# Why can the "guaranteed reduction" Pulay residual grow in a magnetic Ni model?

**Question.** The Bowler–Gillan version of Pulay mixing keeps the current optimum $\rho$ in the history and adds the trial density $\rho+R$. The residual norm is then supposed never to increase. In my two-variable model of magnetic Ni, $R\cdot(\varepsilon R)$ is almost zero at one iterate, and there the norm goes up. Which assumption fails, and by how much?

---

**Answer.** Linearity of the residual. When $R\cdot(\varepsilon R)$ is near zero, the linear gain is of second order in small quantities, and curvature contributes a term of the same order with the opposite sign.

## Where linearity enters

Let $R(\rho)=\rho_{\rm out}-\rho$ be the residual, let $R$ without an argument be its value at the current optimum, and let $\varepsilon=-\partial R/\partial\rho$ there. Vectors are real, the dot product is Euclidean, and $\varepsilon R\neq0$.

If the residual is linear, then for weights with $\sum_i c_i=1$

$$R\Big(\sum_i c_i\rho_i\Big)=\sum_i c_iR(\rho_i).$$

Pulay's method minimises the norm of the right-hand side. Putting all the weight on the current optimum returns the current residual, so the minimum cannot exceed $|R|$. This step needs the equality above, because the minimised quantity must be the residual that the new density really has.

For a linear residual, the pair $\rho,\ \rho+R$ already gives a reduction whenever $R\cdot(\varepsilon R)\neq0$. On the line $\rho+aR$ the linear residual is $R-a\,\varepsilon R$, so

$$a_{\rm opt}=\frac{R\cdot(\varepsilon R)}{|\varepsilon R|^2},\qquad \frac{|R_{\rm new}|^2}{|R|^2}=1-\cos^2(R,\varepsilon R).$$

Further history points enlarge the set searched and cannot raise this minimum.

If $\varepsilon$ is also symmetric positive definite, with eigenvalues between $l$ and $u$ and $\kappa=u/l$, then $(\lambda-l)(u-\lambda)\ge0$ for each eigenvalue $\lambda$. Hence

$$(l+u)\,R\cdot(\varepsilon R)\ \ge\ |\varepsilon R|^2+lu|R|^2\ \ge\ 2\sqrt{lu}\,|R||\varepsilon R|,$$

and the ratio is at most $\big((\kappa-1)/(\kappa+1)\big)^2$. An indefinite $\varepsilon$ removes this bound but not the non-increase: for a linear residual, $1-\cos^2$ still cannot exceed 1.

## The first correction

Now keep the second derivative:

$$R(\rho+aR)=R-a\,\varepsilon R+a^2q,\qquad q=\tfrac12R''[R,R].$$

The algorithm does not know $\varepsilon R$. It has the difference between the two stored residuals,

$$D=R-R(\rho+R)=\varepsilon R-q,$$

and therefore chooses $a=R\cdot D/|D|^2$. Substituting $\varepsilon R=D+q$ gives

$$R(\rho+aR)=\underbrace{(R-aD)}_{\text{predicted}}-a(1-a)\,q.$$

The last term is the error of the linear assumption. To see what it does near orthogonality, define

$$p=R\cdot(\varepsilon R),\qquad w=R\cdot q,\qquad E=|\varepsilon R|^2.$$

Hold $R$ and $E$ fixed, and count $p$ and $q$ as first order in a small parameter, with third-derivative terms second order. Then $a=(p-w)/E$ to first order, and through second order

$$|R_{\rm new}|^2-|R|^2=-2ap+a^2E=\boxed{\frac{w^2-p^2}{E}}.$$

The linear result is $-p^2/E$, and **the first correction is $+w^2/E$**. At this order the norm falls if $|p|>|w|$ and rises if $|p|<|w|$.

The algorithm's own prediction is a change of $-(p-w)^2/E$. At $p=0$ it predicts a fall of $w^2/E$, and the norm rises by that same amount. The sign of the curvature does not matter, since $w$ enters squared.

## Size in the magnetic Ni model

Let $\rho=(n,m)$, where $n$ is a charge deviation in electrons per atom and $m$ is the spin moment in $\mu_B$ per atom. Both are treated as pure numbers in the dot product. Take

$$R_n=-e\,n,\qquad R_m=s\,m\left(1-\frac{m^2}{m_0^2}\right),$$

with assumed response parameters $e=$ 1.5 and $s=$ 0.4. For the magnetic fixed point I use the compiled Ni spin moment $m_0=$ 0.57 $\mu_B$ per atom (Ekholm 2018). The form of the map is itself a model assumption, so the results below belong to the model.

Differentiation gives

$$\varepsilon=\mathrm{diag}\left(e,\ -s\Big[1-\frac{3m^2}{m_0^2}\Big]\right),\qquad q=\left(0,\ -\frac{3s\,m\,R_m^2}{m_0^2}\right).$$

At $m=m_0$ the eigenvalues are $e$ and $2s$, both positive. For $|m|<m_0/\sqrt3$ the spin eigenvalue is negative, so charge and spin contribute to $R\cdot(\varepsilon R)$ with opposite signs and can cancel.

Take the iterate $n=$ 0.019, $m=$ 0.2. The spin eigenvalue is −0.252, and

- $p=$ −2.30 × 10⁻⁵
- $w=$ −2.55 × 10⁻⁴
- $\cos(R,\varepsilon R)=$ −0.00658

The relative changes in $|R|^2$ are:

| Quantity | Change in percent |
|---|---:|
| Linear result, $-p^2/(E\lvert R\rvert^2)$ | −0.00433 |
| First correction, $+w^2/(E\lvert R\rvert^2)$ | 0.530 |
| Sum of these two | 0.526 |
| Algorithm's prediction from $D$ | −0.594 |
| Full model evaluated at the new density | 0.578 |

The correction is 122 times the linear gain. It is a small fraction of $|R|^2$, but it reverses the sign of the change. The last row includes the cubic term of the model and all higher orders in $a$.

The plot below shows the relative change in $|R|^2$ for the full trial step as $n$ is varied, with $m=$ 0.2 $\mu_B$ per atom and the response parameters held fixed. The linear result never rises above zero, whereas the full model does so in a window around the near-orthogonal iterate and falls below zero on either side. The leading-order formula reproduces this window closely.

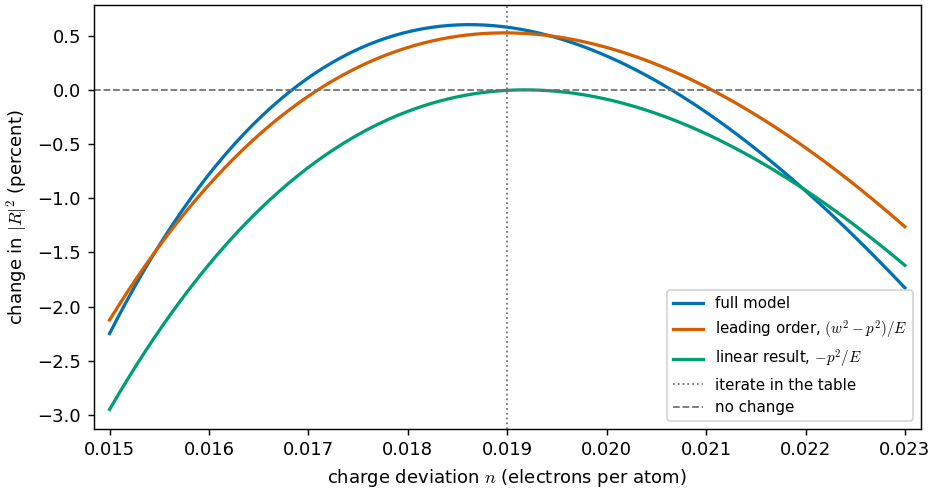

## What a shorter trial step does

Suppose the stored pair is $\rho,\ \rho+\beta R$ instead, with $0<\beta\le1$. The slope estimate becomes

$$D_\beta=\frac{R-R(\rho+\beta R)}{\beta}=\varepsilon R-\beta q.$$

With $a=R\cdot D_\beta/|D_\beta|^2$, the same steps give

$$|R_{\rm new}|^2-|R|^2=\frac{\beta^2w^2-p^2}{E}.$$

For $p\ne0$ the reduction returns, at this order, when $\beta<|p/w|$, which is 0.0904 here. With $\beta=$ 0.05 the full model gives a change in $|R|^2$ of −0.00320 percent: a decrease again, but a tiny one, because the linear gain $p^2/E$ is itself tiny at this iterate.

So the guarantee holds for the linear residual. With curvature and nearly orthogonal $R$ and $\varepsilon R$, the leading-order condition for a decrease is $|R\cdot(\varepsilon R)|>\beta|R\cdot q|$, with $\beta=1$ for the full trial step.